Dear colleague,

Your isotope stack alternates $^{28}$Si and $^{30}$Si with a period $L$ of 20 nm. I treat it as a model in which a silicon atom leaves its lattice site at rate $g$, diffuses as an interstitial and re-enters the lattice. The characteristic flight length $b$ is assumed to be 1 nm.

**Question.** How does the decay rate of the fundamental harmonic respond to each of these changes, made one at a time?

1. The period is halved to 10 nm.
2. The interstitial diffusivity $D_i$ is quadrupled.
3. The re-entry rate $s$ is doubled.
4. The release rate $g$ is doubled.
5. The flight length $b$ is doubled while the long-period diffusivity $D$ is held fixed.

In changes 1 to 4, the other members of the set $L, D_i, s, g$ keep their values.

## The result to use

I take $g$, $s$ and $D_i$ to be uniform, constant in time and equal for both isotopes. The stack is periodic without end, and the mean flight time $1/s$ tends to zero at fixed $b=\sqrt{D_i/s}$. Write the $^{30}$Si fraction as its mean plus $A(t)\cos kz$, with $k=2\pi/L$.

A flight of duration $\tau$ gives a Gaussian displacement $y$ along $z$ with variance $2D_i\tau$, so the average of $\cos ky$ is $e^{-D_ik^2\tau}$. The durations have the density $s\,e^{-s\tau}$. Averaging over them gives

$$\langle\cos ky\rangle=\int_0^\infty s\,e^{-s\tau}e^{-D_ik^2\tau}\,d\tau=\frac{1}{1+k^2b^2}.$$

This is the Fourier transform of the displacement density $e^{-|y|/b}/(2b)$, which identifies $b$ as its decay length.

Release removes amplitude at the rate $gA$, and re-entry restores $gA\langle\cos ky\rangle$. The sine part averages to zero by symmetry. Hence $A(t)=A(0)e^{-rt}$ with

$$r=g\,M(x),\qquad M(x)=\frac{x}{1+x},\qquad x=k^2b^2.$$

Here $M$ is the fraction of the amplitude erased per flight. For $x\to0$ the rate becomes $Dk^2$ with $D=gb^2$. For $x\to\infty$ it saturates at $g$, because a single flight then erases the harmonic.

## Prediction by reasoning

Two properties of $M$ settle the signs and bound the sizes: $M$ rises with $x$, while $M/x=1/(1+x)$ falls. Multiplying $x$ by 4 therefore multiplies $M$ by a factor between 1 and 4. Halving $x$ multiplies $M$ by a factor between 1/2 and 1.

1. **Half the period.** The same flight now spans twice as much phase, so $x$ quadruples. The decay speeds up, but by less than the factor 4 of ordinary diffusion.
2. **Four times $D_i$.** The length $b$ doubles, so $x$ again quadruples. The response must equal that of the first change, because $M$ depends on $b$ and $L$ through $b/L$ alone.
3. **Twice $s$.** Flights end sooner and $b^2$ halves. The decay slows, but retains more than half its rate.
4. **Twice $g$.** Flights become twice as frequent and their lengths stay the same. The rate doubles.
5. **Twice $b$ at fixed $D$.** Since $g=D/b^2$, releases become four times rarer. Each flight erases more, but less than four times as much. The decay slows, with a factor between 1/4 and 1.

The second and fifth changes both double $b$, yet their signs are opposite. What is held fixed decides the sign.

## Prediction by calculation

For the original stack, $x=$ 0.0987 and $M=$ 0.0898. Let the anneal last just long enough to halve the fundamental amplitude. Each atom is then released $\ln 2/M=$ 7.72 times on average.

If a change multiplies $r$ by $f$, the same anneal leaves the fraction $2^{-f}$ of the initial amplitude. The factors are

$$f_1=f_2=\frac{4(1+x)}{1+4x},\qquad f_3=\frac{1+x}{2+x},\qquad f_4=2,\qquad f_5=\frac{1+x}{1+4x},$$

where $x$ is the value before the change.

| Change | Reasoned range of $f$ | Calculated $f$ | Amplitude left |
|---|---|---|---|
| 1. $L$ halved | 1 to 4 | 3.15 | 0.113 |
| 2. $D_i$ quadrupled | 1 to 4 | 3.15 | 0.113 |
| 3. $s$ doubled | 1/2 to 1 | 0.524 | 0.696 |
| 4. $g$ doubled | 2 | 2 | 1/4 |
| 5. $b$ doubled, $D$ fixed | 1/4 to 1 | 0.788 | 0.579 |

For the halved period, ordinary diffusion with $r=Dk^2$ would give $f=4$ and leave 1/16, or 0.0625, of the amplitude. Long flights leave more.

How do these factors change if the flight length differs from the assumed 1 nm? The plot shows $f$ against the value of $b$ before each change, for an original period of 20 nm. As $b$ grows, the speed-up from halving $L$ or quadrupling $D_i$ falls from nearly 4 towards 1, doubling $s$ gradually loses its effect, and doubling $b$ at fixed $D$ slows the decay more and more, towards a factor of 1/4.

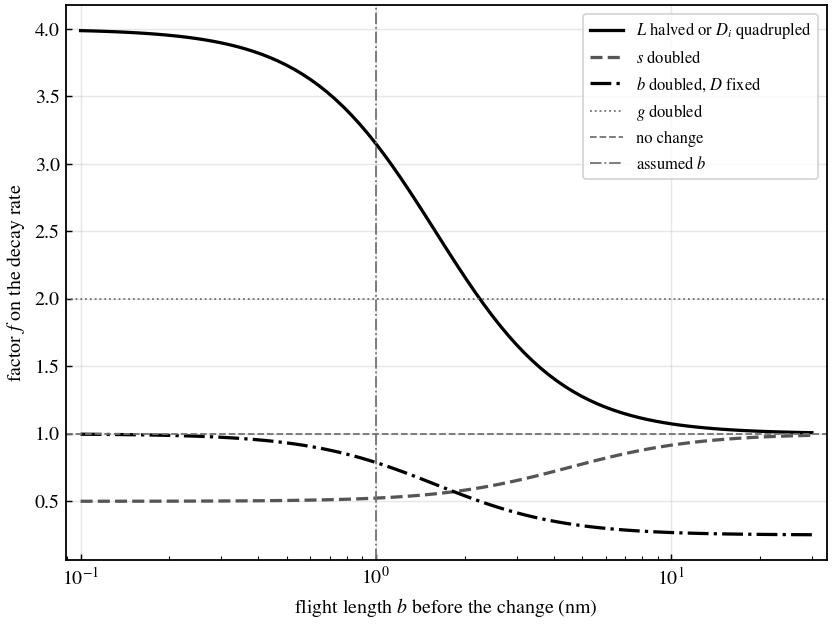

## What your two stacks can tell us

The first change also gives you a way to determine $b$. Anneal stacks of periods $L$ and $L/2$ under conditions that give them the same $g$ and $b$, and form the ratio $f$ of the faster decay rate to the slower. Solving the expression for $f_1$ for $x$ gives

$$b=\frac{L}{2\pi}\sqrt{\frac{4-f}{4(f-1)}},\qquad 1<f<4.$$

The release rate has cancelled, so you need not know it. Within this model, a ratio of 3.15 returns $b=$ 1 nm, and a ratio approaching 4 means that $b/L$ approaches zero.